Appendix. Least-squares tensor hypercontraction and the Laplace-factorised MP2 energy

A.1 Premises and notation

The reference state is a closed-shell restricted Hartree–Fock determinant with real, orthonormal canonical orbitals φ_p and orbital energies ε_p. The indices i, j run over the o doubly occupied orbitals and a, b over the v virtual ones. The electron-repulsion integrals are written in chemists' notation,

(ia|jb) = ∫∫ φ_i(r) φ_a(r) [e²/(4πε₀|r − r′|)] φ_j(r′) φ_b(r′) dr dr′.   (1)

With (ia) as row index and (jb) as column index they form a real symmetric ov × ov matrix V. The derivation uses this reality and symmetry and no other property of (1), so it also covers model interactions.

The second-order Møller–Plesset (MP2) correlation energy, summed over spin, is ℰ₂ = ℰ_J + ℰ_K, with the direct and exchange terms

ℰ_J = −2 Σ_ijab (ia|jb)²/Δ_ijab,   ℰ_K = Σ_ijab (ia|jb)(ib|ja)/Δ_ijab,   (2)

where Δ_ijab = ε_a + ε_b − ε_i − ε_j. Every virtual level is taken to lie above every occupied level, so that all denominators lie in an interval 0 < Δ_min ≤ Δ ≤ Δ_max.

A collocation matrix is a real array X_p^P with one row for each orbital and one column for each of M points, labelled P, Q, R, T. For orbitals in space one may take X_p^P = φ_p(r_P); on a lattice, the coefficient of orbital p on site P. X is fixed in advance and is not varied.

Costs are counts of multiplications, a product of an m × n and an n × p matrix counting as mnp. The numbers o, v and M are taken to grow in proportion to a measure N of system size. The norm is the Frobenius norm, ‖A‖² = tr(AᵀA), and A∘B is the Hadamard (element-by-element) product.

A.2 The fitting problem and its normal equations

Tensor hypercontraction replaces the integrals by

Ṽ_ia,jb = Σ_PQ X_i^P X_a^P Z_PQ X_j^Q X_b^Q.   (3)

Define the ov × M matrix Y by Y_ia,P = X_i^P X_a^P. Then (3) reads Ṽ = YZYᵀ, which is linear in the M × M core matrix Z. The least-squares core minimises

f(Z) = Σ_ijab [(ia|jb) − Ṽ_ia,jb]² = ‖V − YZYᵀ‖²   (4)

over all real Z. No symmetry is imposed on Z. Expanding the square and using the cyclic property of the trace gives

f(Z) = ‖V‖² − 2 tr(ZᵀE) + tr(ZᵀSZS),   (5)

with the two symmetric M × M matrices S = YᵀY and E = YᵀVY. The second is the integral tensor projected on the collocation,

E_PQ = Σ_ijab X_i^P X_a^P (ia|jb) X_j^Q X_b^Q.   (6)

In the first, the sum over the pair (ia) runs over all i and all a independently, and so splits into a product:

S_PQ = Σ_ia X_i^P X_a^P X_i^Q X_a^Q = (Σ_i X_i^P X_i^Q)(Σ_a X_a^P X_a^Q).

With the occupied and virtual Gram matrices G^o_PQ = Σ_i X_i^P X_i^Q and G^v_PQ = Σ_a X_a^P X_a^Q, this is

S = G^o ∘ G^v.   (7)

Now displace Z by an arbitrary real matrix D. Because S is symmetric, the two cross terms from the last trace in (5) are equal, and

f(Z + D) − f(Z) = 2 tr[Dᵀ(SZS − E)] + ‖YDYᵀ‖².   (8)

If SZS − E is not zero, the choice D = −λ(SZS − E) with small positive λ lowers f, since the first term is negative and of order λ while the second is of order λ². If SZS − E vanishes, the right side of (8) is non-negative for every D. Hence Z is a global minimiser if and only if it satisfies the normal equations

SZS = E.   (9)

A.3 Solution of the normal equations

For any vector u of length M, uᵀSu = |Yu|². Thus S is positive semidefinite and has the same null space as Y. It is invertible if and only if the columns of Y are linearly independent, which requires M ≤ ov. In that case (9) has the unique solution

Z* = S⁻¹ E S⁻¹.   (10)

For dependent columns, diagonalise S and let S⁺ be the matrix with the same eigenvectors in which each non-zero eigenvalue is replaced by its reciprocal and each zero is kept. This is the Moore–Penrose pseudoinverse. The product Λ = S⁺S = SS⁺ is the orthogonal projector on the complement of the null space. Since Y annihilates that null space, YΛ = Y, and therefore ΛEΛ = E. Put

Z* = S⁺ E S⁺.   (11)

Then SZ*S = ΛEΛ = E, so (11) solves (9) and a minimiser exists for every X. It reduces to (10) when S is invertible. It is symmetric because S⁺ and E are.

By (8), every other minimiser is Z* + D with YDYᵀ = 0, so all minimisers give the same Ṽ. Multiplying YDYᵀ = 0 by S⁺Yᵀ on the left and by YS⁺ on the right gives ΛDΛ = 0. Since Z* = ΛZ*Λ, it follows that tr(DᵀZ*) = 0 and ‖Z* + D‖² = ‖Z*‖² + ‖D‖². Equation (11) is therefore the minimiser of least norm.

A.4 The residual and the condition for an exact fit

The matrix Π = YS⁺Yᵀ is symmetric. It satisfies Π² = YS⁺SS⁺Yᵀ = Π and ΠY = YΛ = Y, and its columns are combinations of those of Y. It is thus the orthogonal projector on the column space of Y. Inserting (11) and E = YᵀVY into (3) gives

Ṽ = YZ*Yᵀ = ΠVΠ.   (12)

The fit projects each of the two pair indices on the space spanned by the collocated orbital products. Putting SZ*S = E into (5) gives the residual,

f_min = ‖V‖² − tr(Z*E) = ‖V‖² − ‖Ṽ‖²,   (13)

where the last form uses ‖Ṽ‖² = tr(Z*SZ*S). Since f_min ≥ 0, we have ‖Ṽ‖ ≤ ‖V‖.

Three consequences follow. First, multiplying a column of Y by a non-zero number leaves Π unchanged, so weights attached to the points have no effect on Ṽ. Second, adding a point cannot raise f_min, because the old core, bordered with zeros, remains admissible. Third, the fit is exact if and only if V = ΠVΠ, that is, if and only if V = YZ₀Yᵀ for some matrix Z₀. In that case

E = SZ₀S,   Z* = ΛZ₀Λ.   (14)

The fit then reproduces all the integrals, and it recovers Z₀ up to the part that Y annihilates.

A.5 Cost of constructing the core

The Gram matrices take (o + v)M² multiplications and their Hadamard product takes M². Diagonalising S and forming the products in (11) take O(M³). Apart from E, the construction is O(N³).

The cost of E depends on the form in which the integrals are given. For a stored matrix V without further structure, the product VY takes o²v²M multiplications, which is O(N⁵). If V is given in the factorised form ΞΞᵀ, with Ξ having n = O(N) columns, then E = (YᵀΞ)(YᵀΞ)ᵀ takes ovMn + M²n, which is O(N⁴). If V is given as YZ₀Yᵀ, equation (14) yields E in O(N³). The costs derived below are those of evaluating the energy once the core is known. From here on Z stands for a symmetric minimiser.

A.6 Laplace factorisation of the denominator

In (3) each orbital index sits on a factor of its own, but the denominator in (2) couples all four. For Δ > 0,

1/Δ = ∫₀^∞ exp(−Δt) dt,   (15)

where t has the dimension of an inverse energy. The integrand is a product,

exp(−Δ_ijab t) = τ_i τ_j τ_a τ_b,   τ_i = exp(ε_i t),   τ_a = exp(−ε_a t).

A common shift of the orbital energies cancels in this product. The integral is replaced by a sum with L nodes t_l and weights w_l, required to satisfy

|Δ Σ_l w_l exp(−Δt_l) − 1| ≤ η   for Δ_min ≤ Δ ≤ Δ_max.   (16)

To see how L depends on the system, we construct such a rule. Choose a step h > 0 and put

t_l = t_1 exp[(l − 1)h],   w_l = h t_l,   l = 1, …, L.

With ψ(s) = exp(s − eˢ) and s_l = ln(Δt_l), the product of Δ and the sum in (16) is h Σ_l ψ(s_l), and the s_l are equally spaced by h. In this paragraph i is the imaginary unit. The substitution z = eˢ gives the Fourier transform

∫ ψ(s) exp(−iκs) ds = ∫₀^∞ z^(−iκ) exp(−z) dz = Γ(1 − iκ).

The function ψ is smooth, and it and its derivatives decay at least exponentially in both directions, so the Poisson summation formula applies. Summing over all integers l and n,

h Σ_l ψ(s_l) = Σ_n Γ(1 − iκ_n) exp(iκ_n s_1),   κ_n = 2πn/h.

The term n = 0 equals 1. The moduli of the others follow from the reflection formula, |Γ(1 − iκ)|² = πκ/sinh(πκ).

It remains to bound the terms that the finite rule omits. Since ψ(s) ≤ eˢ, those with l ≤ 0 sum to at most hΔt_1/(eʰ − 1), which is at most Δ_max t_1. Since ψ decreases for s ≥ 0, those with l > L sum to at most the integral of ψ from s_L to infinity, which is exp(−Δt_L), provided Δ_min t_L ≥ 1. Condition (16) therefore holds with

η = 2 Σ_(n≥1) [πκ_n/sinh(πκ_n)]^(1/2) + Δ_max t_1 + exp(−Δ_min t_L).   (17)

The first term depends on h alone and tends to zero with h. The other two are each at most a chosen tolerance δ ≤ exp(−1) if

t_1 = δ/Δ_max,   L = 1 + ⌈(1/h) ln[(Δ_max/Δ_min) ln(1/δ)/δ]⌉,   (18)

where ⌈ ⌉ denotes rounding up to an integer. At fixed h and δ, the system enters L through the logarithm of Δ_max/Δ_min. We take this ratio to stay bounded as N grows, so that L = O(1).

A.7 The direct and exchange terms

Inserting (3) and the quadrature into (2) gives the approximate energy

ℰ_L = Σ_l w_l [−2J(t_l) + K(t_l)],   (19)

with

J(t) = Σ_ijab τ_i τ_j τ_a τ_b Ṽ_ia,jb Ṽ_ia,jb,
K(t) = Σ_ijab τ_i τ_j τ_a τ_b Ṽ_ia,jb Ṽ_ib,ja.

Each orbital index now occurs in one factor τ and two factors X. Its sum can be done separately and produces one of the weighted Gram matrices

G^o_PQ(t) = Σ_i τ_i X_i^P X_i^Q,   G^v_PQ(t) = Σ_a τ_a X_a^P X_a^Q.   (20)

These take O((o + v)M²) multiplications at each node. Write S(t) = G^o(t) ∘ G^v(t), which equals S at t = 0.

Direct term. Give the first factor Ṽ the points P, Q and the second the points R, T. In the second factor the pair (ia) sits on R and the pair (jb) on T. The sums over i and a then both join P to R and give S_PR(t). The sums over j and b both join Q to T and give S_QT(t). Hence

J(t) = Σ_PQRT Z_PQ Z_RT S_PR(t) S_QT(t) = tr[Z S(t) Z S(t)],   (21)

where the symmetry of Z and S(t) has been used. Forming ZS(t) takes M³ multiplications and the trace of its square takes M². The direct term costs O(LM³) = O(N³).

Exchange term. In the second factor the pair (ib) now sits on R and the pair (ja) on T. The sum over i joins P to R, that over a joins P to T, that over j joins Q to T, and that over b joins Q to R:

K(t) = Σ_PQRT Z_PQ Z_RT G^o_PR(t) G^v_PT(t) G^o_QT(t) G^v_QR(t).   (22)

The four Gram matrices join four different pairs of points and do not merge into Hadamard products. As it stands, (22) has M⁴ terms. It is turned into matrix products by reopening the sum over j in G^o_QT(t). For each j define

B^j_PR = Σ_Q Z_PQ X_j^Q G^v_QR(t).   (23)

The sum over Q in (22) gives B^j_PR. The sum over T is Σ_T Z_RT X_j^T G^v_TP(t), which is B^j_RP. Therefore

K(t) = Σ_j τ_j Σ_PR G^o_PR(t) B^j_PR B^j_RP.   (24)

Each B^j takes one product of M × M matrices, and its contribution to (24) takes O(M²) further multiplications. The exchange term costs O(LoM³) = O(N⁴). The matrices B^j can be formed and discarded one at a time, so both terms need O(N²) storage.

A.8 Error of the energy

Split the integrals into the parts even and odd under the interchange of a and b,

V^±_ia,jb = [(ia|jb) ± (ib|ja)]/2.

Then (ia|jb)[2(ia|jb) − (ib|ja)] = (V⁺)² + 3(V⁻)² + 4(V⁺)(V⁻), element by element. The last term is odd under the interchange while Δ is even, so it cancels in the sum, leaving

ℰ₂ = −Σ_ijab [(V⁺)² + 3(V⁻)²]/Δ.   (25)

The same steps apply to Ṽ. Call the energy obtained from Ṽ with the true denominators ℰ̃₂. All terms of (25) have the same sign, and by (16) the quadrature changes each by a fraction of at most η. Hence |ℰ_L − ℰ̃₂| ≤ η|ℰ̃₂|.

For the error of the fit, subtract the two forms of (25):

ℰ̃₂ − ℰ₂ = −Σ_ijab [(Ṽ⁺ − V⁺)(Ṽ⁺ + V⁺) + 3(Ṽ⁻ − V⁻)(Ṽ⁻ + V⁻)]/Δ.

The squared norms of the even and odd parts of an array add up to its squared norm. The Cauchy–Schwarz inequality therefore bounds the modulus of the right side by (3/Δ_min)‖Ṽ − V‖ ‖Ṽ + V‖. By (4) and (13), ‖Ṽ − V‖ = √f_min and ‖Ṽ + V‖ ≤ 2‖V‖. Altogether,

|ℰ_L − ℰ₂| ≤ 6‖V‖ √f_min/Δ_min + η|ℰ̃₂|.   (26)

Equations (11) to (13) hold for any real symmetric V and any fixed real X. The energy formulas and the bound (26) also use the closed-shell canonical reference with a positive gap. The orders N³ and N⁴ further use o, v, M ∝ N, a bounded ratio Δ_max/Δ_min and a core that has already been constructed.

A.9 Illustration: Pariser–Parr–Pople benzene

The model has six electrons in six orthonormal π orbitals χ_P, P = 0, …, 5, at the corners of a regular hexagon of side d. The one-electron matrix H has equal diagonal elements, the element β between neighbours and zeros elsewhere. The interaction is defined by zero differential overlap,

(χ_P χ_R|χ_Q χ_T) = δ_PR δ_QT γ_PQ,   γ_PQ = γ_0/[1 + (4πε₀γ_0 r_PQ/e²)²]^(1/2),

where r_PQ is the distance between the sites and the second formula is the Ohno interpolation. The assumed parameters are β = −2.5 eV, γ_0 = 11 eV and d = 1.4 Å, and all numbers below belong to this model. The values of γ_PQ at the distances d, √3 d and 2d are written γ_1, γ_2 and γ_3.

Take the sites as points and the orbital coefficients as collocation, φ_p = Σ_P X_p^P χ_P. Transforming the integrals to the orbitals gives

(ia|jb) = Σ_PQ X_i^P X_a^P γ_PQ X_j^Q X_b^Q.

Thus V = YγYᵀ, and by Section A.4 the hypercontracted form is exact, with Z₀ = γ.

Orbitals. Call a matrix a ring matrix if its elements depend on the separation of the two sites around the ring and on nothing else, and list it by its values (m_0, m_1, m_2, m_3) at the separations 0 to 3. Its eigenvectors are cos(πkP/3) and sin(πkP/3), with the wave number k taken modulo 6, and its eigenvalues are

m̂_k = m_0 + 2m_1 cos(πk/3) + 2m_2 cos(2πk/3) + (−1)^k m_3.   (27)

Choose the coefficients

occupied (k = 0, ±1): 1/√6, cos(πP/3)/√3, sin(πP/3)/√3;
virtual (k = ±2, 3): cos(2πP/3)/√3, sin(2πP/3)/√3, (−1)^P/√6.

Then G^o_PQ = [1 + 2cos(π(P − Q)/3)]/6, and completeness gives G^v = 1 − G^o. Both are ring matrices:

G^o = (1/2, 1/3, 0, −1/6),   G^v = (1/2, −1/3, 0, 1/6).

The closed-shell Fock matrix is

F_PQ = H_PQ + 2δ_PQ Σ_R γ_PR G^o_RR − γ_PQ G^o_PQ.

It is a ring matrix too, so the chosen orbitals diagonalise it and are self-consistent. With its diagonal element as the zero of energy, F = (0, β′, 0, γ_3/6), where β′ = β − γ_1/3. By (27) the levels k = 0, ±1, ±2, 3 lie at −ξ_0, −ξ_1, ξ_1, ξ_0, with

ξ_0 = −2β′ − γ_3/6 = 9.232 eV,   ξ_1 = −β′ + γ_3/6 = 5.781 eV.

Hence Δ_min = 4ξ_1 = 23.12 eV and Δ_max = 4ξ_0 = 36.93 eV.

The core. Equation (7) gives S = (1/4, −1/9, 0, −1/36). By (27) its eigenvalues are 0, 1/6, 1/3 and 1/2 for k = 0, ±1, ±2 and 3. The zero expresses the orthogonality of occupied and virtual orbitals: Σ_P X_i^P X_a^P = 0, so the six columns of Y sum to zero. The pseudoinverse form (11) is therefore needed. The projector is Λ_PQ = δ_PQ − 1/6, and (14) predicts

Z*_PQ = γ_PQ − γ̄,   γ̄ = (γ_0 + 2γ_1 + 2γ_2 + γ_3)/6 = 6.8559 eV.

Building E from the integrals by (6) and applying (11) gives the last column below, which agrees with this prediction.

Separation | γ_PQ (eV) | Z*_PQ (eV)
0 | 11.0000 | 4.1441
1 | 7.5128 | 0.6569
2 | 5.2255 | -1.6304
3 | 4.6587 | -2.1972

If site 5 is removed from the collocation, the column space of Y is unchanged, because the removed column is minus the sum of the other five. The remaining 5 × 5 matrix S is invertible, so (10) applies. Eliminating the sixth column from YγYᵀ shows that it gives Z*_PQ = γ_PQ − γ_P5 − γ_5Q + γ_55, again with zero residual.

The energy. Use the six-point core, and let ω = exp(2πi/6), with i the imaginary unit. Then Z_PQ = Σ_(q≠0) g_q ω^(q(P−Q)), where q runs modulo 6 and g_q = g_−q = γ̂_q/6. From (27),

g_1 = 1.438 eV,   g_2 = 0.4867 eV,   g_3 = 0.2944 eV.

Put x = exp(−ξ_1 t) and y = exp(−ξ_0 t). The Laplace factor τ_k equals x for k = ±1, ±2 and y for k = 0, 3. Each Gram matrix in (20) is (1/6) Σ_k τ_k ω^(k(P−Q)), summed over its own wave numbers. The eigenvalue of S(t) at wave number q is therefore one sixth of the sum of τ_k τ_m over occupied k and virtual m with m − k ≡ q. It is x²/6 for q = ±1, 2xy/6 for q = ±2 and (2x² + y²)/6 for q = 3. The eigenvalues of Z are 6g_q, so (21) becomes

J(t) = (2g_1² + 4g_3²) x⁴ + (8g_2² + 4g_3²) x²y² + g_3² y⁴.   (28)

In (22) the four sums over sites cancel the four factors 1/6 and impose conservation of wave number:

K(t) = Σ g_(m−k) g_(m′−k) τ_k τ_k′ τ_m τ_m′,

with k, k′ occupied, m, m′ virtual and k + k′ ≡ m + m′. The two terms with m − k ≡ ±1 sum to 2g_1g_3 x⁴. The eight with m − k ≡ ±2 sum to 4g_2(g_2 + g_3) x²y². The nine with m − k ≡ 3 sum to g_3[2(g_1 + g_3) x⁴ + 4g_2 x²y² + g_3 y⁴]. Together,

K(t) = (4g_1g_3 + 2g_3²) x⁴ + (4g_2² + 8g_2g_3) x²y² + g_3² y⁴.   (29)

The integrals of x⁴, x²y² and y⁴ over t from zero to infinity are 1/(4ξ_1), 1/(2ξ_0 + 2ξ_1) and 1/(4ξ_0). Integrating −2J and K gives

ℰ_J = -0.5417930 eV,   ℰ_K = 0.1528366 eV,   ℰ₂ = -0.3889564 eV.

Summing (2) over the original integrals and denominators, with neither factorisation, gives the same value, -0.3889564 eV.

For the quadrature take h = 0.6 and δ = 10⁻⁶. Equation (18) gives L = 30 and (17) gives η = 2.2 × 10⁻⁶. The sum (19) is ℰ_L = -0.3889564 eV. Its relative error is 1.0 × 10⁻⁷, within the bound η that (26) sets when f_min = 0.

The signed error of the quadrature, Δ Σ_l w_l exp(−Δt_l) − 1, is compared in the figure with the limits ±η from (17), as a function of Δ for the fixed rule with h = 0.6 and L = 30. It oscillates with period h in ln Δ, as the Poisson sum predicts, and stays within the limits between Δ_min and Δ_max, as (16) requires. Well outside this interval it falls below −η, because the rule omits the nodes with l > L, which matter at small Δ, and those with l ≤ 0, which matter at large Δ.

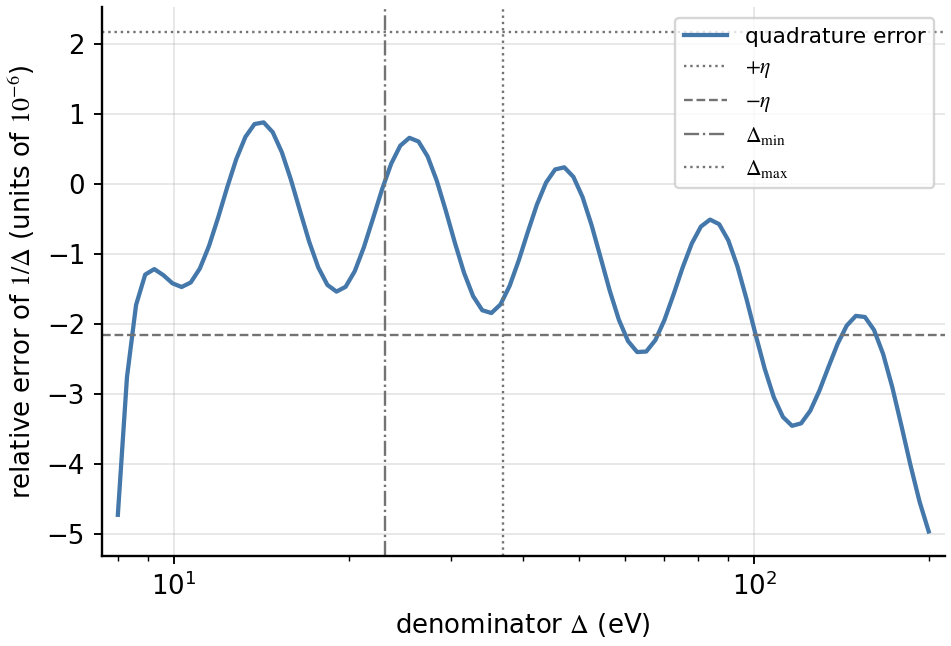

Finally, the non-zero eigenvalues of V = YγYᵀ are those of γS, namely g_1 twice, 2g_2 twice and 3g_3 once. V thus has rank five, whereas Ṽ has rank at most M, so five is the smallest number of points that reproduces the integrals. With the four sites 0 to 3, equations (10) and (13) give a relative residual √f_min/‖V‖ = 0.440 and an energy ℰ̃₂ = -0.2949 eV. Its error has magnitude 0.0941 eV, within the bound of 0.778 eV from the first term of (26).